Coherent-state quantisation and the Berezin–Lieb inequalities

Problem

(a) A Hamiltonian H has the lower symbol h_low and an upper symbol h_up with respect to a family of coherent states. Prove that for convex f the trace Tr f(H) lies between the phase-space integrals of f(h_low) and f(h_up).

(b) Find both symbols of the harmonic oscillator and bound its partition function.

(c) Find both symbols of a spin, and bound the partition function of N spins whose Hamiltonian is linear in each spin.

(d) Evaluate the bounds of (b) for a model of the vibration of I₂ between 300 K and 1000 K.

Solution

Premises and conventions

P1. The Hilbert space is separable. It contains a family of unit vectors |z⟩, the coherent states, labelled measurably by the points z of a space with a σ-finite measure μ. They resolve the identity:

∫ dμ(z) |z⟩⟨z| = 1.   (1)

Integrals of operators are understood as integrals of their matrix elements. The states |z⟩ need not be orthogonal.

P2. H is self-adjoint and has a complete orthonormal set of eigenvectors |n⟩ with eigenvalues E_n. The trace in question is Tr f(H) = Σ_n f(E_n), with each eigenvalue counted as often as it occurs.

P3. The lower symbol is the expectation value

h_low(z) = ⟨z|H|z⟩ = Σ_n E_n |⟨n|z⟩|²,   (2)

and this sum converges absolutely for every z.

P4. There is a real function h_up, called an upper symbol, such that

H = ∫ dμ(z) h_up(z) |z⟩⟨z|,   (3)

with absolutely convergent integrals for the matrix elements between eigenvectors of H. The passage from a function to an operator by (3) is coherent-state quantisation. It is linear, and by (1) it sends the constant 1 to the identity. If several functions satisfy (3), any one of them may be used.

P5. The function f is finite and convex on the whole real line. In addition, either f ≥ 0, or the Hilbert space has finite dimension and h_up is bounded.

Throughout, β = 1/(k_B T) with T > 0, the partition function is Z = Tr exp(−βH), and the free energy is F = −k_B T ln Z.

Part (a). The general inequalities

Step 1. Jensen's inequality.

Fix a real number a. For t₁ < a < t₂, convexity orders the slopes of the two chords:

[f(a) − f(t₁)]/(a − t₁) ≤ [f(t₂) − f(a)]/(t₂ − a).

Hence there is a number κ that is no smaller than any left-hand slope and no larger than any right-hand slope. Multiplying out on either side of a gives a supporting line:

f(t) ≥ f(a) + κ(t − a) for all real t.

Let X be a real random variable with a finite mean, and choose a = mean(X). Put t = X and average. The term proportional to κ has mean zero, so

f(mean(X)) ≤ mean(f(X)).   (4)

The argument holds for discrete and for continuous probability distributions, and the right side may be +∞.

Step 2. One weight with two normalisations.

Define W_n(z) = |⟨n|z⟩|² ≥ 0. Completeness of the eigenvectors and ⟨z|z⟩ = 1 give

Σ_n W_n(z) = 1 for every z.   (5)

The expectation value of (1) in the state |n⟩ gives

∫ dμ(z) W_n(z) = 1 for every n.   (6)

Thus W_n(z) is a probability distribution over n at fixed z, and a probability density over z at fixed n. Equation (2) and the diagonal element of (3) become

h_low(z) = Σ_n W_n(z) E_n,   (7)

E_n = ∫ dμ(z) W_n(z) h_up(z).   (8)

The lower symbol is therefore an average of the eigenvalues, and each eigenvalue is an average of the upper symbol. Each of these averages yields one inequality.

Step 3. The lower bound.

At fixed z, apply (4) to the average (7):

f(h_low(z)) ≤ Σ_n W_n(z) f(E_n).

Integrate over z, exchange the sum and the integral, and use (6):

∫ dμ f(h_low) ≤ Σ_n f(E_n) ∫ dμ W_n = Σ_n f(E_n) = Tr f(H).

Step 4. The upper bound.

At fixed n, apply (4) to the average (8):

f(E_n) ≤ ∫ dμ(z) W_n(z) f(h_up(z)).

Sum over n, exchange the sum and the integral, and use (5):

Tr f(H) ≤ ∫ dμ f(h_up) Σ_n W_n = ∫ dμ f(h_up).

Step 5. Justification of the exchanges.

If f ≥ 0, all terms are non-negative, and Tonelli's theorem permits both exchanges, with +∞ allowed as a value. If the dimension is finite, the sums are finite. The trace of (1) then shows that the total measure equals the dimension. Both symbols are bounded, h_low by (7) and h_up by P5, and a finite convex function on the real line is continuous. All integrands are therefore bounded and integrable.

Steps 3 and 4 together are the Berezin–Lieb inequalities, valid under P1 to P5:

∫ dμ f(h_low) ≤ Tr f(H) ≤ ∫ dμ f(h_up).   (9)

Step 6. The partition function.

The function f(t) = exp(−βt) is positive, and its second derivative β² exp(−βt) is positive, so it satisfies P5. Define

Z_low = ∫ dμ exp(−βh_low), Z_up = ∫ dμ exp(−βh_up).

Then (9) reads

Z_low ≤ Z ≤ Z_up.   (10)

In particular, Z is finite whenever Z_up is finite. In that case the decreasing function −k_B T ln(…) reverses the order:

−k_B T ln Z_up ≤ F ≤ −k_B T ln Z_low.   (11)

Part (b). The harmonic oscillator

Step 7. Coherent states and their measure.

Let H = ħω(a†a + 1/2) with [a, a†] = 1 and ω > 0. The eigenvalues are E_n = ħω(n + 1/2) for n = 0, 1, 2, …, so that energy is measured from the minimum of the potential. For complex z define

|z⟩ = exp(−|z|²/2) Σ_n zⁿ |n⟩/√(n!), dμ = d²z/π,

where d²z = d(Re z) d(Im z). Write z = √s exp(iφ) with s ≥ 0. Then dμ = ds dφ/(2π), and

⟨n|z⟩⟨z|n′⟩ = exp(−s) s^((n+n′)/2) exp[i(n − n′)φ]/√(n! n′!).

The diagonal element is the Poisson distribution W_n = exp(−s) sⁿ/n!. Its sum over n is 1, so |z⟩ is a unit vector.

For a polynomial g(s), the integral over φ removes all elements with n ≠ n′:

∫ dμ g(s) ⟨n|z⟩⟨z|n′⟩ = δ_nn′ ∫₀^∞ ds g(s) exp(−s) sⁿ/n!.   (12)

Euler's integral is ∫₀^∞ ds exp(−s) sⁿ = n!. With g = 1, the right side of (12) is therefore δ_nn′, which proves (1).

Step 8. The two symbols.

The mean of the Poisson distribution is

Σ_n n exp(−s) sⁿ/n! = s exp(−s) Σ_(n≥1) s^(n−1)/(n − 1)! = s.

Equation (7) then gives

h_low = ħω(|z|² + 1/2).   (13)

With g = s, the right side of (12) is δ_nn′ (n + 1)!/n! = (n + 1) δ_nn′. Hence

∫ dμ |z|² |z⟩⟨z| = a†a + 1.

Since H = ħω[(a†a + 1) − 1/2], linearity gives

h_up = ħω(|z|² − 1/2).   (14)

The sums and integrals just used converge absolutely, so P3 and P4 hold.

Step 9. The bounds.

Put x = βħω > 0. Both symbols are independent of φ, and ∫₀^∞ ds exp(−xs) = 1/x. Thus

Z_low = ∫₀^∞ ds exp[−x(s + 1/2)] = exp(−x/2)/x,

Z_up = ∫₀^∞ ds exp[−x(s − 1/2)] = exp(x/2)/x,

and (10) becomes

exp(−x/2)/x ≤ Z ≤ exp(x/2)/x.   (15)

Step 10. Comparison with the sum over levels.

The geometric series gives

Z = Σ_n exp[−x(n + 1/2)] = exp(−x/2)/[1 − exp(−x)] = 1/[2 sinh(x/2)].   (16)

Dividing by the two bounds, we find

Z/Z_low = x/[1 − exp(−x)], Z/Z_up = x/[exp(x) − 1].

For t ≠ 0 one has exp(t) > 1 + t. The choice t = −x shows that the first ratio exceeds 1, and the choice t = x shows that the second is less than 1. This confirms (15) independently and shows that both inequalities are strict.

Step 11. The classical limit.

For an oscillator of mass m with coordinate q and momentum p, set

z = (mωq + ip)/√(2mħω).

Then

ħω|z|² = p²/(2m) + mω²q²/2, dμ = dq dp/(2πħ).

These are the classical energy and the classical phase-space measure. The classical partition function is accordingly

Z_cl = ∫ dμ exp(−x|z|²) = 1/x,

which is the geometric mean of Z_low and Z_up. Inequality (15) takes the form

exp(−x/2) ≤ Z/Z_cl ≤ exp(x/2),

so Z/Z_cl → 1 as x → 0. With F_cl = −k_B T ln Z_cl = k_B T ln x, inequality (11) becomes

F_cl − ħω/2 ≤ F ≤ F_cl + ħω/2.   (17)

The ratio of the bounds on Z is exp(x). The interval for F has the width ħω at every temperature.

The position of F inside this interval follows from (16):

F − F_cl = k_B T ln[sinh(x/2)/(x/2)].   (18)

Compare the series

sinh(t)/t = Σ_j t^(2j)/(2j + 1)!, exp(t²/6) = Σ_j t^(2j)/(6^j j!),

where j runs from 0. The denominators agree at j = 0. In passing from j − 1 to j, the first is multiplied by 2j(2j + 1) and the second by 6j, and 2j(2j + 1) ≥ 6j for j ≥ 1. Hence 1 ≤ sinh(t)/t ≤ exp(t²/6). With t = x/2 this gives

0 ≤ F − F_cl ≤ ħωx/24.   (19)

Part (c). Spins

Step 12. Spin coherent states.

Measure the spin S in units of ħ. Let its quantum number be J = 1/2, 1, 3/2, …, and put M = 2J. Label the basis by k = 0, 1, …, M. With S₊ = S_x + iS_y and the Condon–Shortley phases,

S_z|k⟩ = (J − k)|k⟩, S₊|k⟩ = √[k(M − k + 1)] |k − 1⟩.

Let v be the unit vector with polar angles θ and φ, and put u = sin²(θ/2). Then

v_z = 1 − 2u, v₊ = v_x + iv_y = 2√[u(1 − u)] exp(iφ).

The normalised element of solid angle is dΩ/(4π) = du dφ/(2π), with 0 ≤ u ≤ 1. Writing C(M, k) for the binomial coefficient, define

|v⟩ = Σ_k A_k |k⟩, A_k = √[C(M, k) u^k (1 − u)^(M−k)] exp(ikφ),

dμ = (M + 1) dΩ/(4π).

The weights |A_k|² form a binomial distribution, so ⟨v|v⟩ = 1. The integrals below follow from the beta integral for non-negative integers j and l:

∫₀¹ du u^j (1 − u)^l = j! l!/(j + l + 1)!.   (20)

In ∫ dμ |v⟩⟨v| the integral over φ removes the off-diagonal elements. The diagonal elements are

(M + 1) C(M, k) k! (M − k)!/(M + 1)! = 1,

which proves (1).

Step 13. The lower symbol of a spin.

The binomial distribution has the mean Σ_k k|A_k|² = Mu. Therefore

⟨v|S_z|v⟩ = J − Mu = J v_z.

For S₊, use C(M, k − 1) = C(M, k) k/(M − k + 1). With an asterisk for complex conjugation, this gives for 1 ≤ k ≤ M

A_(k−1)* A_k = C(M, k) √[k/(M − k + 1)] u^(k−1/2) (1 − u)^(M−k+1/2) exp(iφ).   (21)

Multiply by √[k(M − k + 1)], use k C(M, k) = M C(M − 1, k − 1), and sum over k:

⟨v|S₊|v⟩ = M √[u(1 − u)] exp(iφ) Σ_k C(M − 1, k − 1) u^(k−1) (1 − u)^(M−k).

The last sum is 1 by the binomial theorem, so ⟨v|S₊|v⟩ = J v₊. Its real and imaginary parts supply the x and y components. Altogether,

⟨v|S|v⟩ = J v.   (22)

Step 14. The upper symbol of a spin.

The operator ∫ dμ v_z |v⟩⟨v| is diagonal, because v_z does not depend on φ. By (20), ∫ dμ u|A_k|² = (k + 1)/(M + 2). The diagonal elements are thus

1 − 2(k + 1)/(M + 2) = (J − k)/(J + 1),

which are those of S_z/(J + 1).

The element of ∫ dμ v₊ |v⟩⟨v| between ⟨k′| and |k⟩ contains the phase exp[i(1 + k′ − k)φ], so it vanishes unless k′ = k − 1. For that element, the complex conjugate of (21) and the integral (20) give

∫ dμ v₊ A_(k−1) A_k*
= 2(M + 1) C(M, k) √[k/(M − k + 1)] ∫₀¹ du u^k (1 − u)^(M−k+1)
= 2(M + 1) C(M, k) √[k/(M − k + 1)] k! (M − k + 1)!/(M + 2)!
= √[k(M − k + 1)]/(J + 1).

This is the element of S₊/(J + 1). The adjoint equation gives the same relation for S₋ = S_x − iS_y. Hence

S = ∫ dμ (J + 1) v |v⟩⟨v|.   (23)

A spin has the lower symbol Jv and the upper symbol (J + 1)v.

Step 15. N spins.

Take N spins with the same J, and let

H = P(S₁, …, S_N),

where P is a polynomial with real coefficients in which each monomial contains at most one factor from each spin. This is the meaning of "linear in each spin". It admits Zeeman terms and exchange terms between different spins. Components of different spins commute, so each monomial is Hermitian and the order of its factors is immaterial.

Use the product states |v₁⟩ ⊗ … ⊗ |v_N⟩ and the product measure

dμ = (2J + 1)^N Π_i dΩ_i/(4π).

The tensor product of the N resolutions of the identity is (1). In a monomial, each site carries either one spin component or the identity. Its expectation value in a product state factorises into the expressions (22) and factors of 1. Likewise, the tensor product of the representations (23) and (1) represents the monomial in the form (3). Adding the monomials gives

h_low = P(Jv₁, …, Jv_N),

h_up = P((J + 1)v₁, …, (J + 1)v_N).

The dimension is finite and both symbols are bounded, so P2 to P5 hold. Define the normalised partition function of classical spins of length L by

Z_cl(L) = ∫ Π_i [dΩ_i/(4π)] exp[−βP(Lv₁, …, Lv_N)].

Then Z_low = (2J + 1)^N Z_cl(J) and Z_up = (2J + 1)^N Z_cl(J + 1). With Z_Q = Tr exp(−βH), inequality (10) gives

Z_cl(J) ≤ Z_Q/(2J + 1)^N ≤ Z_cl(J + 1).   (24)

Step 16. Consequences of the spin bounds.

First, keep P, N and β fixed and take H = P(S₁/J, …, S_N/J). The two symbols now contain vectors of lengths 1 and 1 + 1/J, so

Z_cl(1) ≤ Z_Q/(2J + 1)^N ≤ Z_cl(1 + 1/J).

Z_cl(L) is continuous in L, being the integral of a jointly continuous function over a compact set. Hence Z_Q/(2J + 1)^N → Z_cl(1) as J → ∞.

Second, take one spin with H = −bS_z, where b > 0, and put y = βb. Integration over v_z and summation over k turn (24) into

sinh(Jy)/(Jy) ≤ sinh[(2J + 1)y/2]/[(2J + 1) sinh(y/2)] ≤ sinh[(J + 1)y]/[(J + 1)y].

All three members tend to 1 as y → 0. Their coefficients of y² are J²/6, J(J + 1)/6 and (J + 1)²/6, in the required order.

Third, the premise of linearity cannot be dropped from (24). For J = 1/2 and H = bS_z² = b/4, one has Z_Q/2 = exp(−y/4). The classical integrand at length 1/2 is exp(−yv_z²/4), which exceeds exp(−y/4) except at the poles. Thus Z_cl(1/2) > Z_Q/2, contrary to the left side of (24). Inequality (9) still holds, because the lower symbol of this H is the constant b/4 and not bv_z²/4.

Part (d). Numerical illustration

Model the vibration of a heavy halogen molecule such as I₂ by a single harmonic mode with an assumed wavenumber ν̃ = 200 cm⁻¹. The numbers below belong to this model. With energy measured from the potential minimum and c the speed of light,

ħω = 2πħcν̃ = 24.8 meV, Θ = ħω/k_B = 287.8 K, x = Θ/T.

Equations (15) and (16) give the following values, each line in the order Z_low < Z < Z_up.

T = 300 K, x = 0.959:   0.645 < 1.004 < 1.684

T = 500 K, x = 0.576:   1.303 < 1.714 < 2.317

T = 700 K, x = 0.411:   1.981 < 2.416 < 2.988

T = 1000 K, x = 0.288:   3.009 < 3.463 < 4.013

The ratio Z_up/Z_low = exp(x) falls from 2.61 at 300 K to 1.33 at 1000 K, so the relative bounds on the vibrational partition function tighten on heating.

The two bounds close in on the exact Z from either side as T rises above Θ = 287.8 K, and they spread apart below it, where Z_up eventually grows on cooling while Z keeps falling. The curves show (15) and (16) against temperature for the fixed wavenumber ν̃ = 200 cm⁻¹. On the logarithmic scale the classical value Z_cl = 1/x lies midway between the bounds, and Z approaches it from below much faster than either bound does.

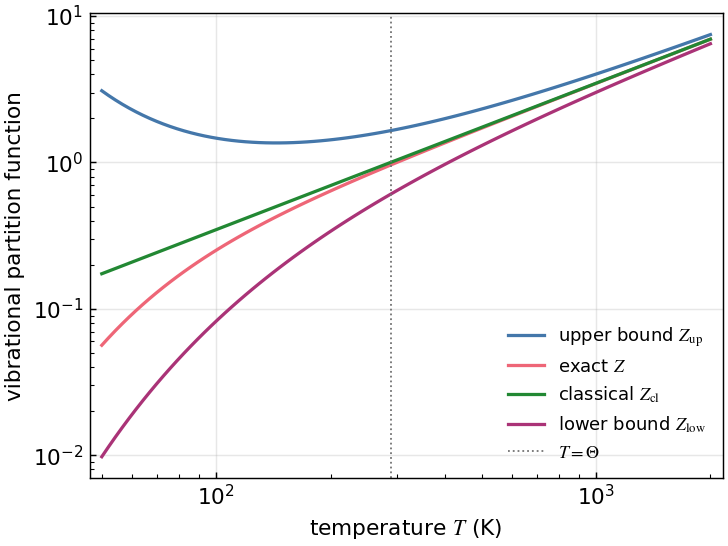

By (17), the vibrational free energy lies within ħω/2 = 12.4 meV of its classical value over the whole range. Equation (18) places it above that value by 0.9835 meV at 300 K and by 0.2971 meV at 1000 K. These differences lie below the limits ħωx/24 of (19), which are 0.9910 meV and 0.2973 meV respectively.